\section{Pattern-induced temperature ripple and its cutoff period}

A circuit pattern changes the absorptance and emissivity of a wafer from place to place. This appendix derives the resulting temperature ripple, first for a slab of arbitrary thickness and then in the thermally thin limit.

\subsection{Premises and linearisation}

The wafer occupies $0\le z\le d$ and is unbounded in $x$ and $y$. It is opaque, so radiation is absorbed and emitted at its two faces. Emitted radiation does not return, and there is no heat exchange with the gas. The thermal conductivity $\kappa$ and the heat capacity per volume $C=\rho c$ are constants, taken at the mean temperature $T_0$.

The patterned face $z=0$ carries rows of circuit blocks. Each row has width $w$ and is uniform along $y$. Let $s(x)=\pm1$ in alternate rows, with $x=0$ at the centre of a row where $s=+1$. The period is $\Lambda=2w$. The front absorptance for lamp light is $\alpha+\delta\alpha\,s(x)$, and the front emissivity is $\varepsilon+\delta\varepsilon\,s(x)$. The back has emissivity $\varepsilon$ and absorbs the uniform flux $\varepsilon\sigma T_0^4$, where $\sigma$ is the Stefan--Boltzmann constant. The front irradiance $I$ is fixed by $\alpha I=\varepsilon\sigma T_0^4$. Without a pattern, each face is then in balance and the wafer is uniformly at $T_0$.

Write $T=T_0+\theta$, and keep terms of first order in $\delta\alpha$, $\delta\varepsilon$ and $\theta$. The net flux entering the front is
\begin{equation}
(\alpha+\delta\alpha\,s)I-(\varepsilon+\delta\varepsilon\,s)\sigma(T_0+\theta)^4
\simeq P\,s(x)-g\theta ,
\label{eq:flux}
\end{equation}
with
\begin{equation}
P=\delta\alpha\,I-\delta\varepsilon\,\sigma T_0^4
=\sigma T_0^4\left(\frac{\varepsilon\,\delta\alpha}{\alpha}-\delta\varepsilon\right),
\qquad g=4\varepsilon\sigma T_0^3 .
\label{eq:P}
\end{equation}
The net flux entering the back is $-g\theta$. To this order, a pattern with $\delta\alpha/\alpha=\delta\varepsilon/\varepsilon$ produces no ripple.

Because the problem is linear, each Fourier component of $s(x)$ can be treated separately. With $Q=2\pi/\Lambda$, the coefficient of $\cos Qx$ in $s(x)$ is
\begin{equation}
\frac1\pi\left[\int_{-\pi/2}^{\pi/2}\cos u\,du-\int_{\pi/2}^{3\pi/2}\cos u\,du\right]=\frac4\pi .
\label{eq:fourier}
\end{equation}
The fundamental flux modulation is therefore $q_1\cos Qx$ with $q_1=4P/\pi$.

\subsection{Steady ripple in a slab}

In the steady state $\nabla^2\theta=0$. Setting $\theta=f(z)\cos Qx$ gives
\begin{equation}
f''=Q^2f,\qquad -\kappa f'(0)+g f(0)=q_1,\qquad \kappa f'(d)+g f(d)=0 .
\label{eq:bvp}
\end{equation}
Split the front heating into an even part, $q_1/2$ on both faces, and an odd part, $q_1/2$ on the front and $-q_1/2$ on the back. Their solutions are proportional to $\cosh Q(z-d/2)$ and $\sinh Q(z-d/2)$. The boundary conditions fix the two coefficients:
\begin{equation}
f(z)=\frac{q_1}{2}\left[
\frac{\cosh Q(z-\frac d2)}{\kappa Q\sinh\frac{Qd}{2}+g\cosh\frac{Qd}{2}}
-\frac{\sinh Q(z-\frac d2)}{\kappa Q\cosh\frac{Qd}{2}+g\sinh\frac{Qd}{2}}\right].
\label{eq:f}
\end{equation}
At the patterned face the amplitude is
\begin{equation}
f(0)=\frac{q_1}{2}\left[
\frac{1}{\kappa Q\tanh(Qd/2)+g}+\frac{1}{\kappa Q\coth(Qd/2)+g}\right].
\label{eq:front}
\end{equation}
At the back, the second term in the bracket has the opposite sign.

\subsection{Thermally thin limit and cutoff period}

The wafer is thermally thin when both $Qd$ and $b=gd/\kappa$ are small compared with one. The first condition allows the replacement $\tanh(Qd/2)\to Qd/2$, so the even part of Eq.~\eqref{eq:front} tends to
\begin{equation}
\Theta=\frac{q_1}{\kappa dQ^2+2g}
=\frac{q_1}{\kappa dQ^2+8\varepsilon\sigma T_0^3}.
\label{eq:thin}
\end{equation}
Since $\coth y>1/y$ for $y>0$, the odd part is smaller than $q_1d/(4\kappa)$. Divided by $\Theta$, this bound is $(Q^2d^2+2b)/4$, which vanishes in the same limit. Equation~\eqref{eq:thin} is thus the thin-wafer amplitude throughout the thickness.

Lateral conduction and radiation contribute equally to the denominator of Eq.~\eqref{eq:thin} at the period
\begin{equation}
\Lambda_c=2\pi\sqrt{\frac{\kappa d}{8\varepsilon\sigma T_0^3}},
\qquad
\Theta=\frac{q_1}{8\varepsilon\sigma T_0^3}\,
\frac{1}{1+(\Lambda_c/\Lambda)^2}.
\label{eq:cutoff}
\end{equation}
At this cutoff period the amplitude is half its long-period value. There $Qd=\sqrt{2b}$, so a small $b$ ensures that the wafer is thin at the cutoff.

For patterns much finer than the cutoff, the dependence on period follows from Eq.~\eqref{eq:front} with $g\to0$ at fixed $Q$. The identity $\coth y+\tanh y=2\coth 2y$ gives
\begin{equation}
f(0)\to\frac{q_1}{\kappa Q}\coth(Qd)\simeq
\begin{cases}
\dfrac{q_1\Lambda^2}{4\pi^2\kappa d}, & 2\pi d\ll\Lambda\ll\Lambda_c,\\
\dfrac{q_1\Lambda}{2\pi\kappa}, & \Lambda\ll2\pi d .
\end{cases}
\label{eq:regimes}
\end{equation}
The amplitude at fixed $q_1$ falls as the square of the period in the first range. In the second range heat spreads sideways before it reaches the back, and the front amplitude falls as the first power of the period.

\subsection{Time constant}

Let the modulation be switched on at $t=0$, when $\theta=0$. Integrate the heat equation $C\,\partial_t\theta=\kappa\nabla^2\theta$ over the thickness and insert the face fluxes. In a thermally thin wafer both face temperatures equal the thickness average at leading order, so
\begin{equation}
Cd\,\frac{\partial\theta}{\partial t}
=\kappa d\,\frac{\partial^2\theta}{\partial x^2}-2g\theta+q_1\cos Qx .
\label{eq:thinpde}
\end{equation}
Substitution of $\theta=A(t)\cos Qx$ gives a first-order equation for $A$, with the solution
\begin{equation}
\theta=\Theta\left(1-e^{-t/\tau}\right)\cos Qx,\qquad
\tau=\frac{Cd}{\kappa dQ^2+8\varepsilon\sigma T_0^3}.
\label{eq:tau}
\end{equation}

For a slab with arbitrary $Qd$, the deviation from the steady state is a sum of decaying modes $e^{-t/\tau_\beta}\cos(Qx)\,\phi(z)$ with $\phi''=-\beta^2\phi$. The heat equation gives $1/\tau_\beta=(\kappa/C)(Q^2+\beta^2)$. Multiplying the equation for $\phi$ by $\phi$ and integrating by parts yields
\begin{equation}
\beta^2\int_0^d\phi^2\,dz=\int_0^d\phi'^2\,dz+\frac g\kappa\left[\phi(0)^2+\phi(d)^2\right]>0 ,
\end{equation}
so $\beta$ is real. Even modes $\cos\beta(z-d/2)$ satisfy
\begin{equation}
\frac{\beta d}{2}\tan\frac{\beta d}{2}=\frac{b}{2}.
\label{eq:mode}
\end{equation}
The lowest root has $0<\beta d/2<\pi/2$. Odd modes satisfy $\beta\cot(\beta d/2)=-g/\kappa$, which requires $\beta d/2>\pi/2$. The slowest mode is therefore the lowest even one. Since $\tan y>y$ for $0<y<\pi/2$, its $\beta^2$ is below $2g/(\kappa d)$. Its time constant $\tau_1$ then obeys
\begin{equation}
\tau<\tau_1<\frac{C}{\kappa Q^2}.
\label{eq:bounds}
\end{equation}
For $b\to0$, Eq.~\eqref{eq:mode} gives $\beta^2\to2g/(\kappa d)$. The slowest time constant thus tends to $\tau$ without any requirement that $Qd$ be small.

\subsection{Illustration: rows of 2~mm blocks}

Consider a model semiconductor wafer of thickness 775~$\mu$m at $T_0=$~1323~K, with block rows of width 2~mm. The assumed material parameters are $\kappa=$~25~W\,m$^{-1}$\,K$^{-1}$, $C=$~2~J\,cm$^{-3}$\,K$^{-1}$ and $\varepsilon=$~0.7. The assumed optical parameters of the pattern are $\alpha=$~0.6, $\delta\alpha=$~0.05 and $\delta\varepsilon=$~0.01. All results below belong to this model.

Equation~\eqref{eq:P} gives $P=$~8.40~kW\,m$^{-2}$, and hence $q_1=$~10.7~kW\,m$^{-2}$. The radiative term is $8\varepsilon\sigma T_0^3=$~735~W\,m$^{-2}$\,K$^{-1}$, and the cutoff period is $\Lambda_c=$~32.3~mm. The pattern period, 4~mm, lies below this cutoff. It also lies below $2\pi d=$~4.87~mm. Here $Qd=$~1.22, so the slab formula is needed for the face temperatures.

Equation~\eqref{eq:front} gives a fundamental ripple amplitude of 0.320~K at the patterned face. Reversing the sign of its second term gives 0.173~K at the back. The thin-wafer formula, Eq.~\eqref{eq:thin}, would give 0.220~K; the front amplitude is 1.45 times this value.

The front amplitude of the slab and the thin-wafer amplitude nearly coincide at long periods and separate increasingly as the period falls below $2\pi d$. Both are plotted against $\Lambda$ from Eqs.~\eqref{eq:front} and \eqref{eq:thin}, with $d=$~775~$\mu$m, $T_0=$~1323~K, $q_1=$~10.7~kW\,m$^{-2}$ and the material parameters above held fixed. Above $\Lambda_c$ both curves level off towards the long-period value set by radiation.

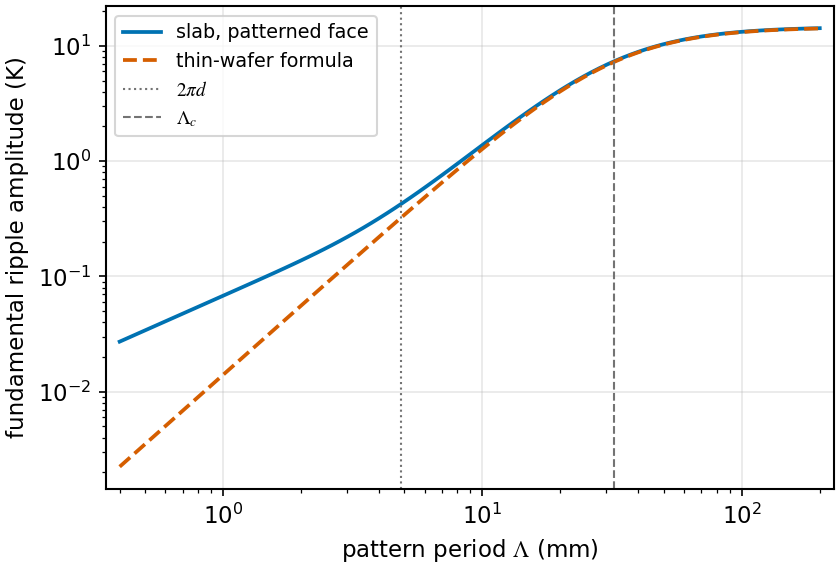

The time constant from Eq.~\eqref{eq:tau} is $\tau=$~31.9~ms. Solving Eq.~\eqref{eq:mode} for the slowest slab mode gives a time constant longer by 29 parts per million. For these blocks the thickness changes the front amplitude substantially, while the time constant retains its thin-wafer value to this accuracy.